# Screening length with partly ionised acceptors

## Premises and conventions

**Lecturer:** Take a uniformly doped semiconductor of static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ at temperature $T$. The elementary charge is $e>0$, Boltzmann's constant is $k$, and level energies are electron energies. We use five premises.

1. The acceptors, of density $N_a$, have one level $E_a=E_v+\Delta$, lying $\Delta>0$ above the valence band edge $E_v$. An acceptor is either ionised (charge $-e$, one state) or holds one bound hole (neutral, $g$ states).
2. The donors, of density $N_d$ with $0\le N_d<N_a$, are immobile and keep the charge $+e$ whatever the potential.
3. The free holes are nondegenerate: their density is $p=N_v\exp[(E_v-E_F)/kT]\ll N_v$. Here $E_F$ is the Fermi level, $N_v=2(m_hkT/2\pi\hbar^2)^{3/2}$, and $m_h$ is the density-of-states mass. Conduction electrons are left out.
4. The dopants are treated as continuous densities, and charges interact through a mean electrostatic potential $\phi$, which is zero in the neutral bulk. This potential shifts $E_v$ and $E_a$ locally by $-e\phi$ and leaves $\Delta$, $g$, $N_v$ and $\varepsilon$ unchanged.
5. Free and bound holes are in equilibrium with one Fermi level, which is the same everywhere.

**Student:** I question the last premise. A bound hole sits on an atom that cannot move, so how can it take part in screening?

**Lecturer:** Screening requires a charge density that changes with the potential, and an acceptor changes its charge when it gains or loses a hole. Problems 1 and 2 give the size of that change, and Problem 3 gives a mechanism for it.

## Problem 1. The neutral bulk

**Lecturer:** Find the ionised fraction $f$ of the acceptors as a function of $p$. Then find the hole density $p_0$ of the neutral bulk.

### Solution

**Student:** An ionised acceptor holds one more electron, at energy $E_a$, than a neutral one. In the grand canonical ensemble the $g$ neutral states together therefore stand to the ionised state in the ratio

$$\frac{1-f}{f}=g\exp\!\left(\frac{E_a-E_F}{kT}\right)=g\,\frac{p}{N_v}\exp\!\left(\frac{\Delta}{kT}\right).$$

Solving for $f$ gives

$$f=\frac{K}{K+p},\qquad K=\frac{N_v}{g}\exp\!\left(-\frac{\Delta}{kT}\right),\tag{1}$$

and the density of bound holes is $B=N_a(1-f)$. But this leaves $p$ open, because I do not know $E_F$.

**Lecturer:** Neutrality fixes it. Mark bulk values with a subscript $0$ and write $M=N_a-N_d$ for the net doping. The negative acceptors balance the free holes and the donors, so

$$N_af_0=p_0+N_d,\qquad B_0=N_a(1-f_0)=M-p_0.\tag{2}$$

Inserting these into $(1-f_0)/f_0=p_0/K$ gives

$$p_0\,(p_0+N_d)=K\,(M-p_0).\tag{3}$$

The two roots of this quadratic have the negative product $-KM$, so one of them is positive:

$$p_0=\tfrac12\left[\sqrt{(N_d+K)^2+4KM}-(N_d+K)\right].\tag{4}$$

The left side of (3) is then positive, and hence $0<p_0<M$.

**Student:** According to (2) there are more ionised acceptors than free holes whenever donors are present. Where have the missing holes gone?

**Lecturer:** The electrons given up by the donors have filled them. A density $N_d$ of acceptors is thereby ionised without contributing a free hole, and the remaining $M$ holes per unit volume are shared between the band and the acceptors.

## Problem 2. The charge induced by a potential

**Lecturer:** Define the reduced potential $u=e\phi/kT$. Find the charge density $\rho(u)$ and its term of first order in $u$.

### Solution

**Student:** The band edge moves by $-e\phi$ while $E_F$ stays put, so $p=p_0\exp(-u)$. The acceptor level moves by the same amount, so $\Delta$ and $K$ are unchanged. Why should the ionised fraction change at all?

**Lecturer:** The occupation depends on $E_a-E_F$, and that difference does change. In (1) the change enters through $p$:

$$f(u)=\frac{K}{K+p_0\exp(-u)},\qquad \frac{df}{du}=\frac{Kp}{(K+p)^2}=f(1-f).\tag{5}$$

The charge density is

$$\rho(u)=e\left[p_0\exp(-u)+N_d-N_af(u)\right],\tag{6}$$

and it vanishes at $u=0$ by (2). Its slope defines a density $s$:

$$s(u)=-\frac1e\frac{d\rho}{du}=p+N_af(1-f).\tag{7}$$

To first order, therefore, $\rho=-eN_su$, with the screening density $N_s=s(0)$. Using (2) for $f_0$ and $1-f_0$, we obtain

$$N_s=p_0+N_b,\qquad N_b=N_af_0(1-f_0)=\frac{(p_0+N_d)(N_a-N_d-p_0)}{N_a}.\tag{8}$$

**Student:** I distrust the plus sign. A positive potential repels free holes, but it also ionises acceptors, and ionisation releases holes. Should the two effects not work against each other?

**Lecturer:** The local density of free holes is set by $E_F$ and $\phi$, so the released holes do not accumulate on the spot; the bulk takes them up. What remains is fewer free holes and more negative acceptors. Both changes make $\rho$ more negative, so the two terms add.

**Student:** Each free hole counts once in $N_s$. Then why is the second term $N_b=f_0B_0$ instead of the whole bound density $B_0$?

**Lecturer:** An acceptor has room for one hole. Its hole number $\nu$ is $0$ or $1$, so $\nu^2=\nu$, the mean is $1-f_0$, and the variance is

$$\langle\nu^2\rangle-\langle\nu\rangle^2=(1-f_0)-(1-f_0)^2=f_0(1-f_0).$$

Thus $N_b$ is the acceptor density times the variance of the occupation. It tends to zero when the acceptors hold no holes to give up, and also when they have no vacant places to fill. Its largest value is $N_a/4$, reached at $f_0=1/2$.

## Problem 3. How bound holes redistribute

**Lecturer:** Set aside premise 5 for the acceptors in this problem. Let an ionised acceptor capture holes at the rate $Cp$, and let a neutral one emit its hole at a rate $w$, with $C$ and $w$ constant. Find $B(t)$ after $p$ is stepped from $p_0$ to a new value and held there, and recover $N_b$.

### Solution

**Student:** Capture adds bound holes and emission removes them, so $dB/dt=Cp(N_a-B)-wB$. In equilibrium the right side vanishes and (1) requires $B/(N_a-B)=p/K$, which fixes $w=CK$. The equation becomes

$$\frac{dB}{dt}=C\left[p\,(N_a-B)-KB\right].$$

At constant $p$ it is linear in $B$, with the solution

$$B(t)=B_\infty+(B_0-B_\infty)\exp(-t/\tau),\qquad B_\infty=\frac{N_ap}{p+K},\qquad \tau=\frac{1}{C(p+K)}.$$

But this equation contains no transfer from one acceptor to another. Is that enough to rearrange the bound charge?

**Lecturer:** It is, because a hole emitted in one place travels in the valence band and is captured in another. A small potential changes the free density by $\delta p=-p_0u$, and the final change of the bound density is

$$\delta B_\infty=\frac{N_aK}{(p_0+K)^2}\,\delta p=-N_af_0(1-f_0)\,u=-N_bu.$$

This is the second term of (8), and $C$ has dropped out of it.

**Student:** So the bound holes screen fully, however slow the capture and emission are?

**Lecturer:** They do in the final state, which at fixed $p$ is approached for $t\gg\tau$. At time $t$ the completed fraction of the change is $1-\exp(-t/\tau)$, which is less than $t/\tau$. If the occupation is held at $f_0$, the acceptors are a fixed charge like the donors, and $N_b$ drops out of (8). Premise 5 is thus the condition that the bound holes can redistribute, and we now restore it.

## Problem 4. The screening length

**Lecturer:** Let the semiconductor fill $x>0$. A sheet charge $\sigma$ per unit area lies at $x=0$, and there is no field at $x<0$. Find $\phi(x)$ to first order in $u$, and find how the screening charge is divided between free and bound holes.

### Solution

**Student:** Poisson's equation is $\varepsilon\phi''=-\rho$, and Problem 2 gives $\rho=-e^2N_s\phi/kT$. Hence $\phi''=\phi/L^2$, with

$$\boxed{\frac{1}{L^2}=\frac{e^2}{\varepsilon kT}\left[p_0+\frac{(p_0+N_d)(N_a-N_d-p_0)}{N_a}\right]}\tag{9}$$

The solution that vanishes in the bulk decays over the length $L$, and Gauss's law, $-\varepsilon\phi'(0)=\sigma$, fixes its amplitude:

$$\phi(x)=\phi_s\exp(-x/L),\qquad \sigma=\frac{\varepsilon\phi_s}{L}.\tag{10}$$

Free holes alone would already cancel the sheet charge. With a second contribution, is the sheet not overcompensated?

**Lecturer:** The induced charge density is $\rho=-\varepsilon\phi/L^2$, and its integral is

$$\int_0^\infty\rho\,dx=-\frac{\varepsilon\phi_s}{L}=-\sigma$$

for any $L$. The bound holes leave the total unchanged, while they shorten the decay and lower the surface potential that a given $\sigma$ produces. At every depth the free holes supply the fraction $p_0/N_s$ of the screening charge and the bound holes supply $N_b/N_s$.

With the occupation held at $f_0$, the decay length would be that of the free holes, $L_p$:

$$L_p=\sqrt{\frac{\varepsilon kT}{e^2p_0}},\qquad \frac{L_p}{L}=\sqrt{1+\frac{N_b}{p_0}}>1.\tag{11}$$

## Problem 5. The range of the linearisation

**Lecturer:** Bound the error made by replacing (6) with $-eN_su$. Then find the relation between $\sigma$ and the surface potential without linearising.

### Solution

**Student:** We expanded two nonlinear functions, and $f$ depends on $K$, which is exponential in $\Delta/kT$. Could the admissible range of $u$ not shrink as the acceptors become deeper?

**Lecturer:** Differentiate (7) once more, using (5):

$$\frac{ds}{du}=-p+N_af(1-f)(1-2f).$$

Since $|1-2f|\le1$, we have $|ds/du|\le s$. Integrating $d\ln s/du$ from zero shows that $s(u)$ lies between $N_s\exp(-|u|)$ and $N_s\exp(|u|)$. A second integration, with $\rho=-e\int_0^us\,du'$, gives

$$\frac{1-\exp(-|u|)}{|u|}\le\frac{\rho(u)}{-eN_su}\le\frac{\exp(|u|)-1}{|u|}.\tag{12}$$

Neither bound contains $\Delta$ or the doping, so $|u|\ll1$ suffices for any depth of the level. For $|u|$ up to 0.1, the ratio lies between 0.952 and 1.052.

**Student:** For the second part I multiply $\varepsilon\phi''=-\rho$ by $\phi'$ and integrate from the bulk, where $\phi$ and $\phi'$ vanish. This gives $\tfrac12\varepsilon\phi'^2=kT\,G(u)$, with $G=-(1/e)\int_0^u\rho\,du'$. Writing (5) as $f=f_0\exp(u)/[1-f_0+f_0\exp(u)]$, I can integrate (6):

$$G(u)=p_0\left[\exp(-u)-1\right]-N_du+N_a\ln\left[1-f_0+f_0\exp(u)\right].$$

With $u_s=e\phi_s/kT$, Gauss's law then gives

$$\sigma=\operatorname{sgn}(u_s)\sqrt{2\varepsilon kT\,G(u_s)}.\tag{13}$$

**Lecturer:** Because $G(0)=G'(0)=0$ and $G''(0)=N_s$, the leading term of $G$ is $N_su^2/2$. With that term, (13) reduces to $\sigma=\varepsilon\phi_s/L$, in agreement with (10).

## Problem 6. Bounds and limiting cases

**Lecturer:** Express $N_s$ through the net doping and the bound density. Use the result to bound $L$, and examine nearly complete ionisation and freeze-out, with and without donors.

### Solution

**Student:** Free and bound holes together have the density $M$, and both kinds screen. Why can I not simply put $M$ into the Debye formula?

**Lecturer:** By (2), $p_0=M-B_0$ and $f_0=1-B_0/N_a$, so that $N_b=B_0-B_0^2/N_a$. Adding the two terms of (8) gives

$$N_s=M-\frac{(M-p_0)^2}{N_a}.\tag{14}$$

Your choice overestimates $N_s$ by $B_0^2/N_a$. At fixed doping, (14) rises steadily as $p_0$ goes from $0$ to $M$, and therefore

$$\frac{N_dM}{N_a}<N_s<M.$$

For $N_d>0$ this confines the screening length between two values that contain none of $\Delta$, $g$ and $m_h$:

$$L_M=\sqrt{\frac{\varepsilon kT}{e^2M}}<L<L_c=\sqrt{\frac{\varepsilon kT\,N_a}{e^2N_dM}}.\tag{15}$$

For $K\gg N_a$ we have $B_0=N_ap_0/(K+p_0)<MN_a/K\ll M$. The acceptors are then nearly all ionised, and your length $L_M$ is the limit of $L$.

**Student:** In the opposite case of freeze-out, $K\to0$, the free holes disappear according to (4). Does the screening not disappear with them?

**Lecturer:** That depends on the donors. For $N_d=0$, equation (8) becomes

$$N_s=p_0\left(2-\frac{p_0}{N_a}\right),$$

which does vanish with $p_0$. The bound holes then contribute less than the free ones, and $L_p/L$ approaches $\sqrt2$ as $p_0/N_a\to0$.

For $N_d>0$, equation (3) gives $p_0<KM/N_d$, so $p_0$ again tends to zero. Now, however, (14) tends to the finite value $N_dM/N_a$, and $L/L_c\to1$. The donors keep a density $N_d$ of acceptors empty of holes while a density $M$ remains occupied, so there are both holes to move and places to receive them. At fixed $N_a$, the limiting density $N_d(N_a-N_d)/N_a$ is largest for $N_d=N_a/2$.

## Problem 7. Aluminium-doped 4H-SiC

**Lecturer:** Consider 4H-SiC at 250 K with an aluminium acceptor density of 10¹⁷ cm$^{-3}$ and a donor density of 10¹⁶ cm$^{-3}$. Describe it by a model with these assumed parameters: $\Delta=$ 0.20 eV, $g=$ 4, $\varepsilon_r=$ 10, and a density-of-states mass, for holes and electrons alike, of 1 times the free electron mass. The numerical results below belong to this model. For the band gap take the compiled value $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated), which we assume to apply at our temperature.

Find $L$ and the share of the bound holes, check premise 3 and the linearisation, and determine how $L$ responds to the level depth and to the donor density.

### Solution

**Student:** The thermal energy is $kT=$ 21.5 meV, and $N_v=$ 1.91 × 10¹⁹ cm$^{-3}$. Equation (1) gives $K=$ 4.44 × 10¹⁴ cm$^{-3}$, and (4) gives $p_0=$ 2.97 × 10¹⁵ cm$^{-3}$. The ionised fraction of the acceptors is $f_0=$ 0.130, and the free holes make up 3.3 % of the net doping.

From (8), $N_b=$ 1.13 × 10¹⁶ cm$^{-3}$ and $N_s=$ 1.43 × 10¹⁶ cm$^{-3}$. Equation (9) then gives $L=$ 28.9 nm, whereas the free holes alone would give $L_p=$ 63.3 nm. But we have used Boltzmann statistics and dropped the electrons without checking either step.

**Lecturer:** A valence band state with Boltzmann hole occupation $b$ has the Fermi occupation $b/(1+b)$, which is smaller by a fraction less than $b$. In the bulk the largest $b$ is the one at the band edge, $p_0/N_v=$ 1.6 × 10⁻⁴, so this number bounds the relative error of the occupations.

Electrons would have the density $n_0\exp(u)$ and the charge $-e$, so they would add $n_0$ to $N_s$. With equal masses the law of mass action reads $n_0p_0=N_v^2\exp(-E_g/kT)$. It gives $n_0/p_0=$ 8 × 10⁻⁵⁹, so that addition is negligible.

For the linearisation take $u_s=$ 0.1, which is a surface potential of 2.15 mV. The linear relation (10) gives $\sigma/e=$ 4.121 × 10⁹ cm$^{-2}$, and the nonlinear relation (13) gives 4.148 × 10⁹ cm$^{-2}$. They differ by 0.65 %.

**Student:** The level depth is assumed, and it enters $K$ exponentially. Does that not make the value of $L$ arbitrary?

**Lecturer:** For any level depth that respects the premises, (15) keeps $L$ between $L_M=$ 11.5 nm and $L_c=$ 36.4 nm at this doping, temperature and permittivity. With a second assumed depth of 0.22 eV, the free density falls to 1.37 × 10¹⁵ cm$^{-3}$. The length $L_p$ then grows by 48 %, while $L$ grows by the smaller amount of 12 %.

**Student:** Adding donors also removes free holes, so I would expect it to lengthen $L$. I return to the first level depth and repeat (4), (8), (9) and (11) at the same $N_a$:

| $N_d$ (cm$^{-3}$) | $p_0$ (cm$^{-3}$) | $N_b$ (cm$^{-3}$) | $L_p$ (nm) | $L$ (nm) |
|---|---|---|---|---|
| 0 | 6.44 × 10¹⁵ | 6.03 × 10¹⁵ | 43.0 | 30.9 |
| 10¹⁶ | 2.97 × 10¹⁵ | 1.13 × 10¹⁶ | 63.3 | 28.9 |
| 5 × 10¹⁶ | 4.36 × 10¹⁴ | 2.50 × 10¹⁶ | 165 | 21.6 |
| 9 × 10¹⁶ | 4.90 × 10¹³ | 8.96 × 10¹⁵ | 493 | 36.4 |

From the first row to the third, $p_0$ falls by more than a factor of ten, and yet $L$ becomes shorter.

**Lecturer:** The donors move $f_0$ towards $1/2$, and the gain in $N_b$ outweighs the loss in $p_0$. In the last row $f_0$ is beyond $1/2$, and $L$ is longer again because the bound $N_s<M$ now lies below the screening densities of the other rows.

Repeating the calculation of the table for a continuously varying donor density gives the curves of $L$ and $L_p$, drawn with the bounds (15) at $N_a=$ 10¹⁷ cm$^{-3}$, $T=$ 250 K and $\Delta=$ 0.20 eV. While $L_p$ grows steadily as the donors remove free holes, $L$ passes through a minimum near $N_d=N_a/2$. Except at small donor densities, $L$ lies close to the upper bound $L_c$, which does not depend on the level depth.

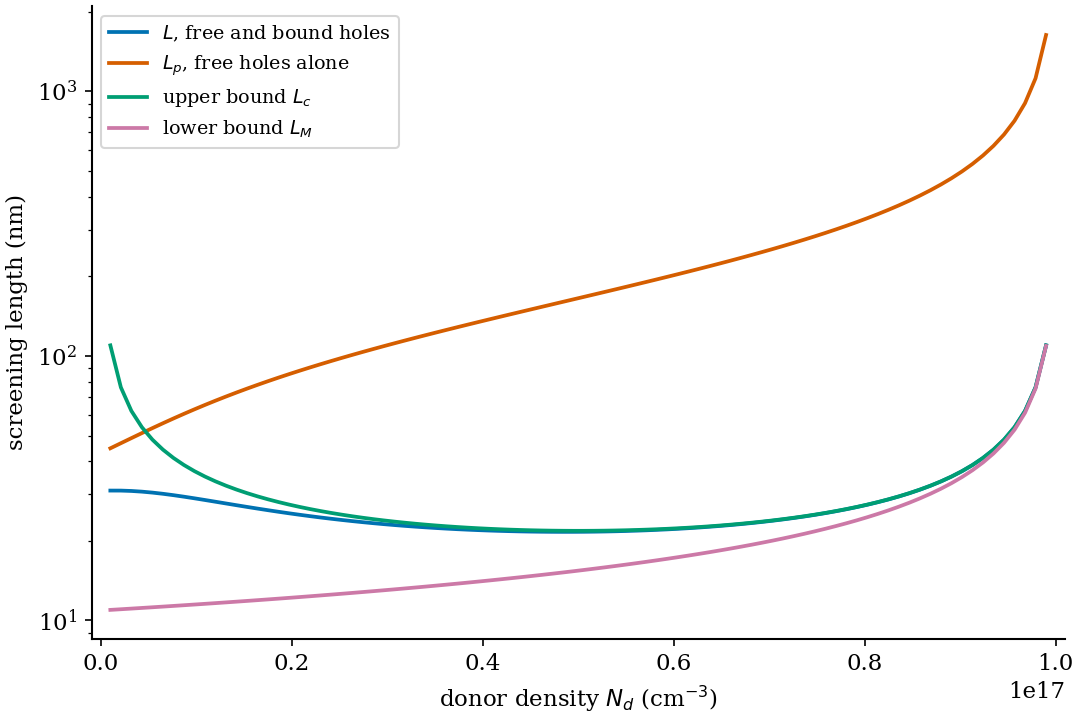

For the stated donor density of 10¹⁶ cm$^{-3}$, the model of aluminium-doped 4H-SiC at 250 K thus has a screening length of 28.9 nm. Redistribution of bound holes supplies 79 % of the screening charge and shortens the length by a factor of 2.19 compared with screening by free holes alone.